## Hyperfine levels of ortho-H₂: limits and scaling

### Model and scales

Take a rigid rotor of two protons, separated by $r$ along the unit vector $\mathbf n$, in a ${}^1\Sigma_g^+$ state and zero field. Angular momenta are in units of $\hbar$ and energies are frequencies. Exchange antisymmetry pairs total nuclear spin $I=1$ with odd $J$. With $\mathbf F=\mathbf I+\mathbf J$, proton g-factor $g$ and spin-rotation constant $c>0$,

$$H=B\mathbf J^2-c\,\mathbf I\cdot\mathbf J+H_d,\qquad H_d=5d\,[\mathbf I_1\cdot\mathbf I_2-3(\mathbf I_1\cdot\mathbf n)(\mathbf I_2\cdot\mathbf n)],$$

$$B=\frac{\hbar^2}{hm_pr^2},\qquad 5d=\frac{\mu_0g^2\mu_N^2}{4\pi hr^3}.$$

Three frequencies leave two dimensionless ratios:

$$\rho=\frac cd,\qquad \frac dB=\frac{g^2\alpha^2}{20}\frac{m_e}{m_p}\frac{a_0}{r},$$

with $\alpha$ the fine-structure constant and $a_0$ the Bohr radius.

### Levels for $c,d\ll B$

For two spins 1/2, $H_d=\tfrac52d\,[\mathbf I^2-3(\mathbf I\cdot\mathbf n)^2]$. Within one $J$, the Wigner–Eckart theorem, normalised by $\langle n_z^2\rangle=1/(2J+3)$ for $m_J=J$, gives

$$n_in_j-\tfrac13\delta_{ij}\to-\frac{J_iJ_j+J_jJ_i-\frac23\delta_{ij}\mathbf J^2}{(2J-1)(2J+3)}.$$

Since $\sum_{ij}I_iI_j(J_iJ_j+J_jJ_i)=2(\mathbf I\cdot\mathbf J)^2+\mathbf I\cdot\mathbf J$,

$$H_d\to5d\,\frac{3(\mathbf I\cdot\mathbf J)^2+\frac32\mathbf I\cdot\mathbf J-\mathbf I^2\mathbf J^2}{(2J-1)(2J+3)}.$$

For $F=J+1,\,J,\,J-1$, $\mathbf I\cdot\mathbf J=J,\,-1,\,-(J+1)$. The energies $E_F$, measured from $BJ(J+1)$, are

$$E_{J+1}=-cJ+\frac{5dJ}{2(2J+3)},\quad E_J=c-\frac{5d}2,\quad E_{J-1}=c(J+1)+\frac{5d(J+1)}{2(2J-1)}.$$

### Small and large $\rho$

The intervals are

$$E_{J-1}-E_J=Jd\left[\rho+\frac{15}{2(2J-1)}\right],\qquad E_J-E_{J+1}=(J+1)d\,(\rho-\rho_*),$$

with crossover $\rho_*=15/[2(2J+3)]$. Below it $F=J$ lies lowest, above it $F=J+1$. For $J=3$, $\rho_*=5/6$ and

$$Q=\frac{E_2-E_3}{E_3-E_4}=\frac34\,\frac{\rho+3/2}{\rho-5/6}\simeq\begin{cases}-\dfrac{27}{20}\left(1+\dfrac{28\rho}{15}\right),&\rho\ll1,\\ \dfrac34\left(1+\dfrac{7}{3\rho}\right),&\rho\gg1.\end{cases}$$

The limit $3/4$ is the Landé interval rule.

The intervals in $Q$ are the gaps between the three energies $E_F/d$, plotted against $\rho$ for $J=3$ and $c,d\ll B$. The level $F=2$ stays highest, while $F=3$ and $F=4$ cross at $\rho_*=5/6$, where $Q$ diverges and changes sign. The model parameters assumed below give $\rho=$ 1.92, on the side where $F=4$ lies lowest.

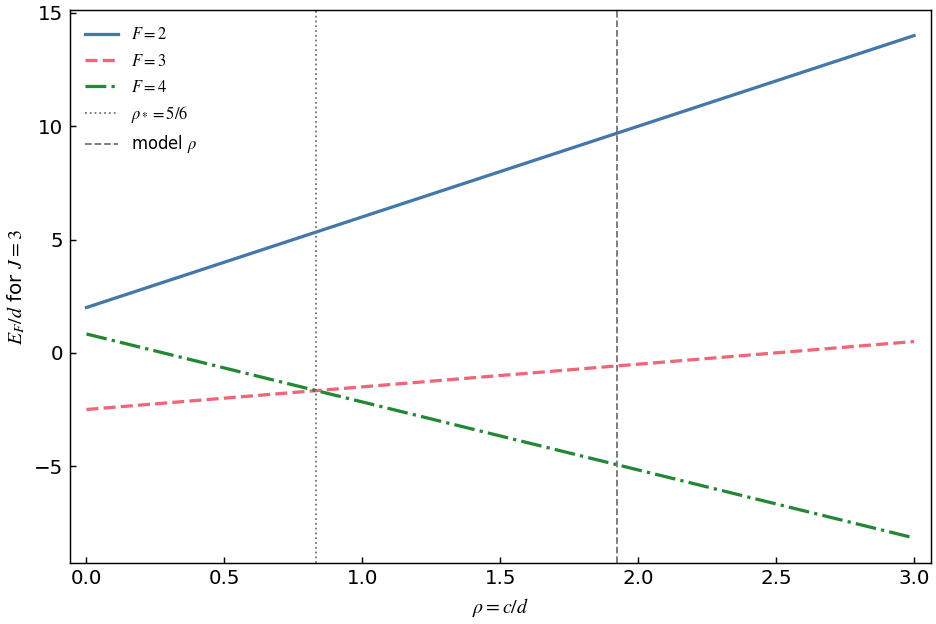

### Small and large $J$

At $J=1$ the levels $F=2,1,0$ are $-c+d/2$, $c-5d/2$ and $2c+5d$, and $\rho_*$ takes its largest value, $3/2$. For $J\gg1$ the dipolar parts of $E_{J\pm1}$ approach $\tfrac54d\,[1\mp3/(2J)]$, while the spin-rotation parts grow linearly. At fixed $\rho$, spin-rotation therefore sets the level order for $J>15/(4\rho)-3/2$.

### Small and large $d/B$

$H$ conserves $F$ and parity, so each even $F\ge2$ forms a two-state block with $J=F\mp1$; the other levels are unmixed. Because $(\mathbf I\cdot\mathbf n)^2$ is 0 or 1, $H_d$ has eigenvalues $5d$ and $-5d/2$. Its diagonal elements in the block, $5d(F-1)/[2(2F+1)]$ and $5d(F+2)/[2(2F+1)]$, sum to $5d/2$, so both eigenvalues occur. The determinant then fixes the off-diagonal magnitude:

$$v=\frac{15d}{2}\frac{\sqrt{F(F+1)}}{2F+1}.$$

For $c,d\ll B$, second-order perturbation theory shifts the level $J=F\mp1$ by

$$\delta_F=\mp\frac{v^2}{2B(2F+1)}.$$

For $d\gg B,c$, the spin is quantised along $\mathbf n$. The $5d$ eigenvector has weights $F/(2F+1)$ and $(F+1)/(2F+1)$ on $J=F-1$ and $F+1$; its partner has them interchanged. To first order the total energies are

$$5d+2c+B[F(F+1)+2],\qquad -\tfrac52d+c+BF(F+1).$$

For $c\ll B$ the crossover, defined by $v=2B(2F+1)$, lies at $d/B=$ 2.72 for $F=2$ and 4.83 for $F=4$.

### Numbers for $J=3$

Assume the model parameters $g=$ 5.6, $r=$ 0.75 Å and $c=$ 110 kHz. Then $d=$ 57.2 kHz, $B=$ 1.78 THz and $d/B=$ 3.21 × 10⁻⁸.

| $F$ | $E_F$ | $E_F$ (kHz) | $\delta_F$ (Hz) |
|---|---|---|---|
| 2 | $4c+2d$ | 554 | 0.0025 |
| 3 | $c-5d/2$ | −33.1 | 0 |
| 4 | $-3c+5d/6$ | −282 | −0.0014 |

The model's $\rho=$ 1.92 exceeds $3/2$, so its levels fall with increasing $F$ for every odd $J$. Its interval ratio $Q=$ 2.36 is nevertheless more than three times the Landé value.